\section*{Problem 1. The Gilbert cell as a multiplier}

\textbf{Lecturer.} A mixer combines a radio-frequency (RF) signal with a local oscillator (LO) and delivers a signal at their difference frequency, the intermediate frequency (IF). Our mixer is the double-balanced Gilbert cell. Its input is a differential voltage $v(t)$, applied as $+v/2$ and $-v/2$ to the gates of two matched transistors. Each has bias current $I_0$ and transconductance $g_m$, and we take their drain currents to be linear in the input:
\begin{equation}
I_a=I_0+\tfrac12 g_m v,\qquad I_b=I_0-\tfrac12 g_m v .
\end{equation}
Each current feeds the joined sources of a pair of switching transistors. The first pair sends the fraction $(1+m)/2$ of $I_a$ to output node 1 and the rest to node 2. The second pair is cross-connected: it sends the fraction $(1+m)/2$ of $I_b$ to node 2 and the rest to node 1. The switching function $m(t)$ lies between $-1$ and $1$, is set by the LO, and is independent of $I_a$ and $I_b$. Each output node is tied to the supply $V_{DD}$ through a resistor $R$. The model has no capacitances, no transistor output conductance and no further load. Find the differential output $v_o=V_2-V_1$.

\subsection*{Solution}

\textbf{Student.} I add the two contributions at each node:
\begin{equation}
\begin{aligned}
I_1&=\tfrac12(1+m)I_a+\tfrac12(1-m)I_b=I_0+\tfrac12 m g_m v,\\
I_2&=\tfrac12(1-m)I_a+\tfrac12(1+m)I_b=I_0-\tfrac12 m g_m v .
\end{aligned}
\end{equation}
The node voltages are $V_{DD}-RI_1$ and $V_{DD}-RI_2$, so
\begin{equation}\label{eq:mult}
v_o=R(I_1-I_2)=g_mR\,m(t)\,v(t).
\end{equation}
But there are two transconductors and two resistors. Why is there no factor of 2?

\textbf{Lecturer.} Each transconductor receives half of $v$, and taking the difference of the outputs restores the whole. In \eqref{eq:mult}, $g_m$ belongs to one transistor, $R$ is the load on one side, and both voltages are differential. The signal at a single output node is half as large.

\textbf{Student.} One switching pair already multiplies by $m$. What does the second one add?

\textbf{Lecturer.} The first pair alone gives $v_o=Rm(I_0+g_mv/2)$. The term $RI_0m(t)$ is an LO waveform that is present with no input at all. The second pair contributes $-Rm(I_0-g_mv/2)$, which cancels that term and doubles the signal.

\section*{Problem 2. Instantaneous switching}

\textbf{Lecturer.} Let the LO have frequency $f_{LO}$, period $T=1/f_{LO}$ and phase $\theta=\omega_Lt$, with $\omega_L=2\pi f_{LO}$. As a function of phase, let $m$ be non-negative for $0<\theta<\pi$ and obey
\begin{equation}\label{eq:sym}
m(-\theta)=-m(\theta),\qquad m(\theta+\pi)=-m(\theta).
\end{equation}
The input is $v=V\cos\omega_Rt$, and the IF is $\omega_I=|\omega_R-\omega_L|$, with $0<\omega_I<\omega_L$. Define the voltage conversion gain $A$ as the peak amplitude of the component of $v_o$ at $\omega_I$, divided by $V$. Express $A$ through $m$, and evaluate it when $m$ jumps between $-1$ and $1$ in zero time.

\subsection*{Solution}

\textbf{Lecturer.} Expand $m$ in a Fourier series. The first symmetry removes the constant and the cosines, and the second removes the even harmonics. Together they give $m(\pi-\theta)=m(\theta)$, a symmetry shared by $\sin n\theta$ for odd $n$, so a quarter period determines the coefficients:
\begin{equation}\label{eq:bn}
m=\sum_{n\ \mathrm{odd}}b_n\sin n\theta,\qquad b_n=\frac4\pi\int_0^{\pi/2}m(\theta)\sin n\theta\,d\theta .
\end{equation}
Insert the series in \eqref{eq:mult} and turn each product of a sine and a cosine into a sum:
\begin{equation}\label{eq:lines}
v_o=\frac{g_mRV}{2}\sum_{n\ \mathrm{odd}}b_n\left[\sin(n\omega_L+\omega_R)t+\sin(n\omega_L-\omega_R)t\right].
\end{equation}
The difference term with $n=1$ lies at the IF.

\textbf{Student.} That is one term out of infinitely many. How do I know that no other lands on the same frequency? And you chose the phase of the input to suit yourself.

\textbf{Lecturer.} The condition $\omega_I<\omega_L$ means $0<\omega_R<2\omega_L$. Every sum frequency then exceeds $\omega_L$, and so does every difference frequency with $n\ge3$. None of them can equal $\omega_I$. A phase added to the input shifts the phase of each term and leaves its amplitude unchanged. Hence
\begin{equation}\label{eq:Ab}
A=\tfrac12 g_mR\,b_1 .
\end{equation}

\textbf{Student.} For instantaneous switching $m=1$ throughout the quarter period. The integral of $\sin n\theta$ is $1/n$ for odd $n$, so $b_n=4/(n\pi)$, and the gain is
\begin{equation}\label{eq:A0}
A_0=\frac2\pi\,g_mR .
\end{equation}
Yet these switches lose no current. With $m^2=1$, the square of the output is $(g_mRv)^2$, as it would be without them. Why is the gain below $g_mR$?

\textbf{Lecturer.} Because the output is spread over all the terms of \eqref{eq:lines}. Relative to $g_mRV$, each odd $n$ supplies two terms of amplitude $2/(n\pi)$, and their squares add up to
\begin{equation}
2\sum_{n\ \mathrm{odd}}\left(\frac{2}{n\pi}\right)^2=\frac{8}{\pi^2}\cdot\frac{\pi^2}{8}=1 .
\end{equation}
The IF term holds the share $4/\pi^2$ of this sum, or 40.5 percent. The term at $\omega_L+\omega_R$ holds as much again, and the higher harmonics hold the rest.

\section*{Problem 3. Linear transitions}

\textbf{Lecturer.} Now let each switching transistor take a time $t_s$ to go from carrying none of its pair's current to carrying all of it, with its share changing linearly in time. Then $m$ runs from $-1$ to $1$ along a straight ramp of duration $t_s$, stays at $1$, and returns along a ramp of the same duration that begins half a period after the first begins. Two ramps must fit into one period, so $0<t_s\le T/2$. Find the conversion gain.

\subsection*{Solution}

\textbf{Lecturer.} Centre the rising ramp on $t=0$, so that \eqref{eq:sym} holds. It ends at the phase
\begin{equation}\label{eq:x}
x=\omega_L\frac{t_s}{2}=\pi f_{LO}t_s,\qquad 0<x\le\frac\pi2 .
\end{equation}
On the quarter period, $m=\theta/x$ up to $\theta=x$, and $m=1$ from there to $\pi/2$.

\textbf{Student.} The LO phase advances by $2\pi f_{LO}t_s$ during a transition, which is twice your $x$. If I start the ramp at $t=0$, do I get a different gain?

\textbf{Lecturer.} The full width of the ramp is $2x$ in either description. Starting it at $t=0$ delays the whole of $m$ by $t_s/2$. A delay changes the phases of the harmonics and leaves their amplitudes alone, so the gain is the same.

\textbf{Student.} Then I split the integral in \eqref{eq:bn} at $x$. I integrate by parts on the ramp, and on the flat part I use $\cos(n\pi/2)=0$ for odd $n$:
\begin{equation}
\begin{aligned}
\int_0^x\frac{\theta}{x}\sin n\theta\,d\theta&=\frac{\sin nx}{n^2x}-\frac{\cos nx}{n},\\
\int_x^{\pi/2}\sin n\theta\,d\theta&=\frac{\cos nx}{n}.
\end{aligned}
\end{equation}
The cosines cancel in the sum, which leaves
\begin{equation}
b_n=\frac{4}{n\pi}\,\frac{\sin nx}{nx}.
\end{equation}

\textbf{Lecturer.} Put $b_1$ into \eqref{eq:Ab}, and you have the conversion gain with finite switching time:
\begin{equation}\label{eq:main}
\boxed{A=\frac2\pi\,g_mR\,\frac{\sin x}{x},\qquad x=\pi f_{LO}t_s .}
\end{equation}
Its premises are the circuit of Problem 1, an IF with $0<\omega_I<\omega_L$, and linear transitions, half a period apart, with $t_s\le T/2$. As $t_s\to0$ it returns to \eqref{eq:A0}.

\textbf{Student.} Suppose I am given the rise time between one tenth and nine tenths of the swing. Can I use that for $t_s$?

\textbf{Lecturer.} That interval covers $4/5$ of a linear ramp, and $t_s$ is the duration of the whole ramp. Multiply your rise time by $5/4$ first.

\section*{Problem 4. The size of the loss}

\textbf{Lecturer.} Define the edge factor $F=A/A_0$ and the switching loss $L=-20\log_{10}F$, in decibels. For linear transitions, find how $F$ departs from 1 at small $x$, the largest loss in the allowed range, and the transition time that costs 1 dB.

\subsection*{Solution}

\textbf{Student.} Here I distrust \eqref{eq:main}. The ramps occupy the fraction $2t_s/T$ of each period, and during them $|m|$ averages $1/2$. The mean of $|m|$ therefore falls by $t_s/T=x/\pi$, which is of first order in $x$. But $\sin x/x$ has no first-order term. Where has it gone?

\textbf{Lecturer.} Your mean gives all phases equal weight, whereas $b_1$ weights them with $\sin\theta$. The ramp differs from the square wave near $\theta=0$, where that weight vanishes. Subtract the two waveforms inside the integral:
\begin{equation}\label{eq:deficit}
1-F=\int_0^x\left(1-\frac\theta x\right)\sin\theta\,d\theta=1-\frac{\sin x}{x}.
\end{equation}
One factor of $x$ comes from the width of the interval and another from the weight. Since $\sin\theta\le\theta$,
\begin{equation}
1-F\le\int_0^x\left(1-\frac\theta x\right)\theta\,d\theta=\frac{x^2}{6},
\end{equation}
and the series $\sin x/x=1-x^2/6+\dots$ shows that this bound is also the leading term.

\textbf{Student.} The function $\sin x/x$ has a zero at $x=\pi$. Does the mixer stop converting when the switches are that slow?

\textbf{Lecturer.} That would need $t_s=T$, and two such ramps do not fit into a period. Within the allowed range,
\begin{equation}
\frac{dF}{dx}=\frac{x\cos x-\sin x}{x^2}=-\frac1{x^2}\int_0^x\theta\sin\theta\,d\theta<0 ,
\end{equation}
so the gain falls steadily and is smallest at $x=\pi/2$. There the ramps meet and $m$ is a triangular wave. The edge factor is $2/\pi$, the gain is $4g_mR/\pi^2$, and the loss is 3.92 dB.

\textbf{Student.} Since $F$ is monotonic, the equation $\sin x/x=10^{-1/20}$ has a single root in the range. Solving it numerically, I find that a loss of 1 dB corresponds to
\begin{equation}\label{eq:onedb}
x_1=0.822,\qquad \frac{t_s}{T}=\frac{x_1}{\pi}=0.262.
\end{equation}

\section*{Problem 5. Edges that are not straight}

\textbf{Student.} The cancellation of the cosines in Problem 3 used a straight ramp. What survives if the edge is curved?

\textbf{Lecturer.} Take that as the next problem. Keep the symmetries \eqref{eq:sym}. Let $m$ be continuous and piecewise smooth, rise without ever decreasing from $m(0)=0$ to $m(x)=1$, and stay at 1 up to $\pi/2$. Find bounds on $F$, and find a straight ramp that has the same loss to second order in the edge width.

\subsection*{Solution}

\textbf{Lecturer.} Equations \eqref{eq:bn}, \eqref{eq:Ab} and \eqref{eq:A0} give $F$ as the integral of $m\sin\theta$ over the quarter period. Integrate by parts. The boundary term $-m\cos\theta$ vanishes at both ends, and the slope $m'=dm/d\theta$ vanishes beyond $x$, so
\begin{equation}\label{eq:F}
F=\int_0^x m'(\theta)\cos\theta\,d\theta,\qquad \int_0^x m'(\theta)\,d\theta=1 .
\end{equation}
Because $m'\ge0$, the edge factor is a weighted average of $\cos\theta$ over the edge. The straight ramp has the uniform weight $1/x$, whose average is $\sin x/x$. Any such average lies between the extreme values of the cosine:
\begin{equation}\label{eq:bounds}
\cos x\le F\le1 .
\end{equation}

\textbf{Student.} Then the duration alone does not fix the gain. An edge that does nearly all its rising close to $\theta=0$ approaches the upper bound, and one that does it close to $\theta=x$ approaches the lower. Which width belongs in \eqref{eq:main}?

\textbf{Lecturer.} The one set by the second moment of the slope,
\begin{equation}
\sigma^2=\int_0^x\theta^2m'(\theta)\,d\theta .
\end{equation}
By Taylor's theorem, $\cos\theta$ exceeds $1-\theta^2/2$ by an amount between 0 and $\theta^4/24$. On the edge $\theta^4\le x^2\theta^2$, so averaging gives
\begin{equation}
0\le F-\left(1-\frac{\sigma^2}{2}\right)\le\frac{x^2\sigma^2}{24}.
\end{equation}
A straight ramp of half-width $x_e$ has second moment $x_e^2/3$ and fourth moment $x_e^4/5$. Its edge factor therefore exceeds $1-x_e^2/6$ by an amount between 0 and $x_e^4/120$. Match the second moments, and both factors lie in intervals with the same lower end:
\begin{equation}\label{eq:equiv}
x_e=\sqrt3\,\sigma,\qquad \left|F-\frac{\sin x_e}{x_e}\right|\le\max\left(\frac{x^2\sigma^2}{24},\frac{x_e^4}{120}\right).
\end{equation}
Provided $x_e\le\pi/2$, this is an allowed ramp, of duration $t_e=x_e/(\pi f_{LO})$. With $t_e$ in place of $t_s$, equation \eqref{eq:main} describes the curved edge with an error of fourth order in the width.

\section*{Problem 6. The edge made by a transistor pair}

\textbf{Student.} So far you have handed me $m$ and declared it independent of the current. But the LO sets gate voltages, and the transistors decide how the current divides. Why should that premise hold?

\textbf{Lecturer.} We can replace it with a transistor model. Let each switching transistor carry $k(V_{GS}-V_T)^2$ when its gate-source voltage $V_{GS}$ exceeds the threshold $V_T$, and nothing otherwise. The constants $k$ and $V_T$ are common to all four, and the bias is taken to keep every conducting transistor in saturation. The differential gate voltage of each pair is $v_L=V_{LO}\sin\theta$, with $V_{LO}>\sqrt{I_0/k}$. Find $m$, $t_s$ and $F$ to first order in the RF input.

\subsection*{Solution}

\textbf{Student.} Take a pair with total current $I$, and call the two overdrives $V_{GS}-V_T$ by the names $p$ and $q$. While both transistors conduct, $p-q=v_L$ and $k(p^2+q^2)=I$. Then $(p+q)^2=2I/k-v_L^2$, and the difference of the drain currents is
\begin{equation}
D(I)=k(p-q)(p+q)=k\,v_L\sqrt{2I/k-v_L^2}.
\end{equation}
One overdrive reaches zero at $|v_L|=\sqrt{I/k}$. Beyond that point $D=\pm I$, with the sign of $v_L$. I define
\begin{equation}\label{eq:Vs}
V_s=\sqrt{I_0/k},\qquad u=v_L/V_s ,
\end{equation}
so that during the transition the bias current divides as $D/I_0=u\sqrt{2-u^2}$. Is that not $m$?

\textbf{Lecturer.} Go back to the output. The cross-connection gives $I_1-I_2=D(I_a)-D(I_b)$, and $I_a-I_b=g_mv$. To first order in $v$, the output is therefore $g_mRv\,\partial D/\partial I$. Equation \eqref{eq:mult} survives, with
\begin{equation}\label{eq:msq}
m=\left.\frac{\partial D}{\partial I}\right|_{I_0}=\frac{u}{\sqrt{2-u^2}}\quad\text{for }|u|\le1 ,
\end{equation}
and $m=\pm1$ outside. In Problem 1, $D$ was proportional to $I$, so the derivative and the ratio $D/I$ coincided. Here a larger current also widens the voltage range of the transition, and the derivative equals the ratio divided by $2-u^2$. The edge that sets the gain is that of the signal current.

\textbf{Student.} The transition ends at $u=1$, where $V_{LO}\sin\theta=V_s$. That gives
\begin{equation}\label{eq:ts}
x=\arcsin\frac{V_s}{V_{LO}},\qquad t_s=\frac{x}{\pi f_{LO}} .
\end{equation}
On the edge $\sin\theta=u\sin x$, and $dm/du=2(2-u^2)^{-3/2}$ is positive, so Problem 5 applies. Changing the variable from $\theta$ to $u$, I get
\begin{equation}\label{eq:Fsq}
F=\int_0^1\frac{2\sqrt{1-u^2\sin^2x}}{(2-u^2)^{3/2}}\,du,\qquad
\sigma^2=\int_0^1\frac{2\arcsin^2(u\sin x)}{(2-u^2)^{3/2}}\,du .
\end{equation}
But now the LO frequency has dropped out of $x$ and $F$, although it stands in \eqref{eq:main}. How can both be right?

\textbf{Lecturer.} They hold different things fixed. A sinusoid of fixed amplitude crosses the range from $-V_s$ to $V_s$ in a fixed fraction of its period. Its $t_s$ is proportional to $1/f_{LO}$, and $x$ stays constant. For a ramp of fixed duration, $x$ grows in proportion to $f_{LO}$ and the gain falls.

\section*{Problem 7. A 65 nm CMOS Gilbert cell at 2.4 GHz}

\textbf{Lecturer.} Model a Gilbert cell in 65 nm CMOS by the circuit of Problem 1, with $f_{LO}=2.4$ GHz. The input has frequency 2.41 GHz and peak amplitude 2 mV. The assumed parameters are $g_m=10$ mA/V, $R=500\ \Omega$, $I_0=1$ mA and, for the switching transistors, $k=25$ mA/V$^2$. All the results that follow belong to this model. Quote gains in decibels as $20\log_{10}A$.

(a) Find the gain for linear transitions of 25, 50, 100 and 200 ps, and the longest transition that keeps the switching loss within 1 dB.

(b) Drive the square-law pairs with a sinusoid of differential peak amplitude $V_{LO}=0.4$ V. Find the transition time, the gain and the IF output amplitude.

(c) Find what is gained by doubling $V_{LO}$.

\subsection*{Solution}

\textbf{Student.} For (a), the IF is 10 MHz, which is below $f_{LO}$. Half an LO period is 208 ps, which exceeds all four transition times. The conditions of \eqref{eq:main} are met. Instantaneous switching would give $A_0=3.18$, or 10.06 dB, and the ramps give these values:

\begin{center}
\begin{tabular}{ccccc}
$t_s$ (ps) & $x$ & $\sin x/x$ & $A$ & gain (dB)\\
\hline
25 & 0.188 & 0.994 & 3.16 & 10.01\\
50 & 0.377 & 0.976 & 3.11 & 9.85\\
100 & 0.754 & 0.908 & 2.89 & 9.22\\
200 & 1.51 & 0.662 & 2.11 & 6.47
\end{tabular}
\end{center}

By \eqref{eq:onedb}, the loss stays within 1 dB up to $t_s=109$ ps. The first three rows meet that limit and the last does not.

\textbf{Lecturer.} Your table also answers your objection in Problem 4. From the first row to the second, $t_s$ doubles and the deficit \eqref{eq:deficit} grows by a factor of 3.98, close to the factor of 4 of a quadratic law.

\textbf{Student.} For (b), equations \eqref{eq:Vs} and \eqref{eq:ts} give $V_s=0.200$ V, $x=0.524$ and $t_s=69.4$ ps. A straight ramp of that duration has $\sin x/x=0.955$, so
\begin{equation}
A_{\mathrm{ramp}}=3.04,\quad\text{or }9.66\ \mathrm{dB}.
\end{equation}
But the edge \eqref{eq:msq} is curved, and \eqref{eq:bounds} allows any gain from 2.76 to 3.18. Where in that interval does this cell lie?

\textbf{Lecturer.} Evaluate the integrals \eqref{eq:Fsq} numerically. They give $F=0.9439$ and $\sigma=0.338$, so the square-law cell has
\begin{equation}
A=3.004,\quad\text{or }9.56\ \mathrm{dB}.
\end{equation}
That is 0.10 dB below the straight ramp of the same duration. The equivalent ramp of \eqref{eq:equiv} is longer, with $x_e=0.585$ and $t_e=77.6$ ps. Putting $t_e$ into \eqref{eq:main} gives a gain of 3.005, which agrees with the integral within the bound of 0.0041 that \eqref{eq:equiv} sets on the difference in gain. The output at the IF has a peak amplitude of 6.01 mV.

The conversion gain $A$ is plotted against the transition time up to half an LO period, at $f_{LO}=2.4$ GHz and $g_mR=5.0$, for the straight ramp and for the square-law edge, whose $t_s$ is set by $V_{LO}$ through \eqref{eq:ts}. Both gains leave $A_0$ quadratically and stay close together, although the bounds \eqref{eq:bounds} spread far apart. The square-law edge gives slightly less gain than the ramp for short transitions, such as the 69.4 ps of part (b), and more only as $t_s$ nears $T/2$.

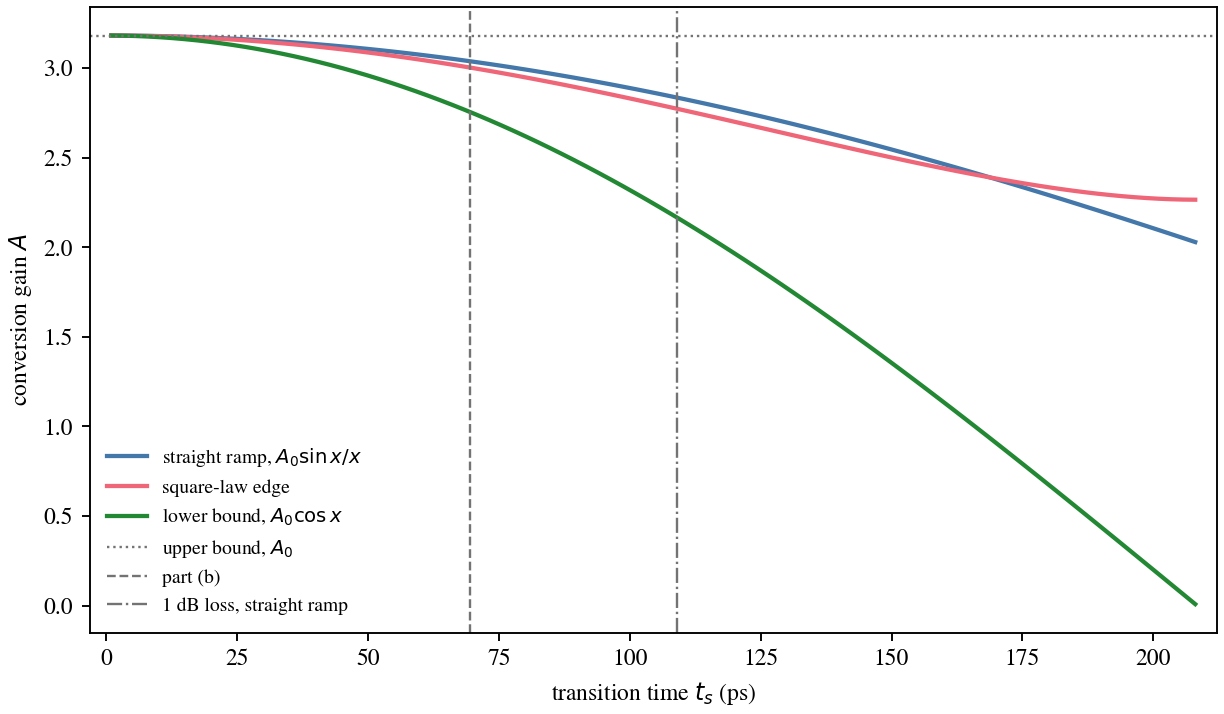

\textbf{Student.} For (c), the output \eqref{eq:mult} is a product of the input and a waveform made by the LO. Why should doubling the LO amplitude not double it?

\textbf{Lecturer.} Because $m$ cannot exceed 1: a larger LO shortens the edges and leaves the flat parts where they are. At 0.80 V, equation \eqref{eq:ts} gives $t_s=33.5$ ps, and \eqref{eq:Fsq} gives $F=0.986$. The gain rises by 0.38 dB, to 3.14. By \eqref{eq:bounds}, no increase of the LO amplitude beyond 0.4 V can recover more than 0.50 dB, the amount that separates this cell from $(2/\pi)g_mR=3.18$.